# When one more level makes it worse

Stand on one atom in a simple cubic crystal and ask how many states it has at each energy. The recursion method turns that question into a chain: your atom is the first site, and each further site is a combination of orbitals reaching deeper into the crystal. We compute the first $n$ couplings of the chain exactly, then attach an endless uniform chain, the terminator, chosen to give the right band edges. Surely each extra level improves the answer?

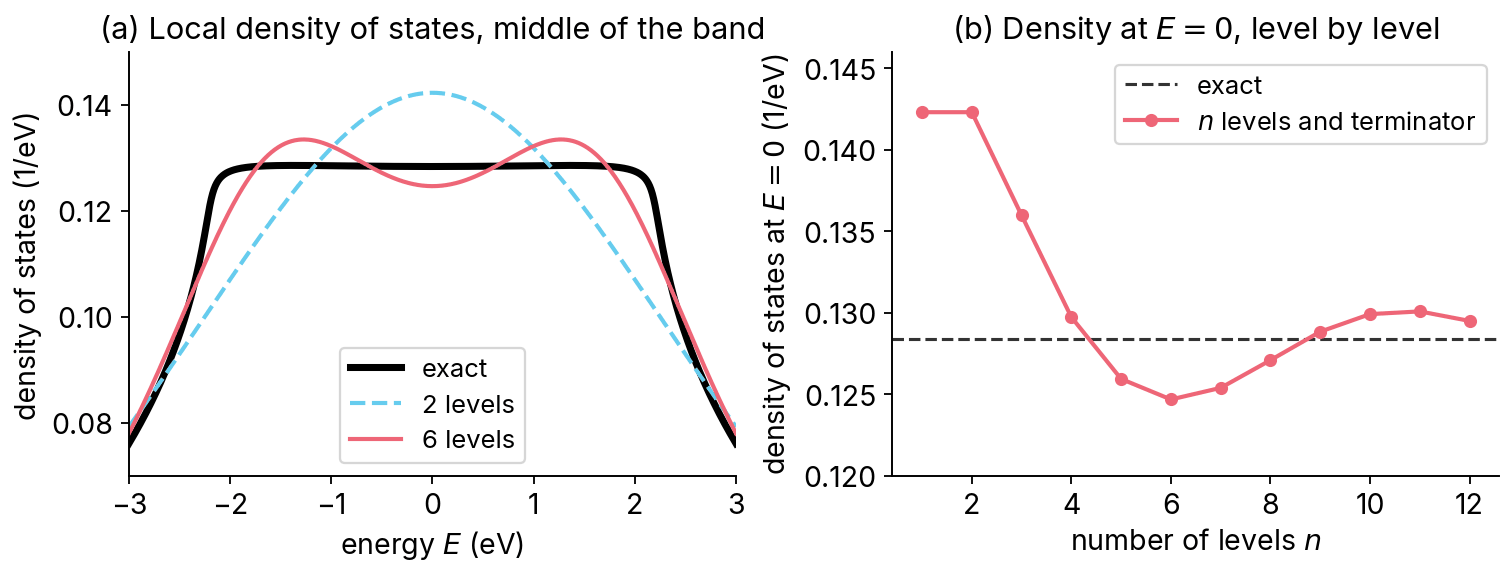

Start on the right, with the first two points. They are level. If you stop a calculation when the result stops changing, you stop here, about 11% above the dashed line.

Why did nothing change? The model has one orbital per site and a hopping $t = 1.1$ eV between neighbours, so its band runs from $-6t$ to $+6t$. A uniform chain with those edges needs a coupling of $3t$. The second coupling of the real chain happens to be exactly $3t$ as well. We replaced a piece of the terminator by an identical piece. So the blue dashed curve on the left is also the one-level curve: all it knows is that the atom has six neighbours and where the band ends.

Now follow the red points. They drop, cross the line just after $n = 4$, overshoot, and come back up through it just before $n = 9$. Six levels do worse here than four. Is that numerical noise? No, and we can predict the rhythm from the other panel.

Look at the black curve on the left, at the shoulders near $\pm 2.2$ eV. These are van Hove singularities, at $\pm 2t$, where the band has saddle points. A small broadening of 0.055 eV has rounded them. A uniform chain has no such shoulders inside its band. The real chain must encode them in its couplings, which therefore keep rippling around $3t$ far down the chain. That ripple is what the terminator throws away.

Give every energy an angle through $E = 6t\cos\theta$. This $\theta$ is the phase a wave gains per site of the uniform chain. The middle of the band has $\theta = 90^\circ$. The right shoulder has $\cos\theta = 1/3$, so $\theta = 70.5^\circ$.

A wave that goes out to a distant coupling and returns gains $2\theta$ for each extra site. The ripple in the couplings advances by twice the shoulder's angle. What survives in the error is the beat between the two:

$$2\,(90^\circ - 70.5^\circ) = 39^\circ \text{ per level}, \qquad \frac{360^\circ}{39^\circ} \approx 9.2 \text{ levels}.$$

The left shoulder, by symmetry, gives the same beat. So successive crossings of the dashed line should lie about 4.6 levels apart. Read them off the right panel: roughly 4.3 and 8.8, a spacing of 4.5. That is better than we deserve, since the argument is meant for long chains.

So what is the point at $n = 4$ worth? It lies close to the line because the error is passing through zero there, and the next levels carry it out the other side. The same trap exists in energy. On the left, the red six-level curve meets the black one near $\pm 0.6$ eV. Test it only there and you would call six levels perfect; at the centre it is about 3% too low.

One question before we move on. Suppose I redraw the right panel for $E = 1.1$ eV, halfway to the shoulder. Does the ripple get faster or slower?

The angle is now $80.4^\circ$, only $9.9^\circ$ from the right shoulder. That shoulder's beat stretches to about 18 levels, while the left shoulder, now further away, adds a quicker one. The closer you sit to a singularity, the longer its error can drift in one direction and look like convergence. Before you trust a plateau in $n$, find the nearest shoulder and work out how long its beat is.

Time and hardware: a run of the calculation behind this took 0.22 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
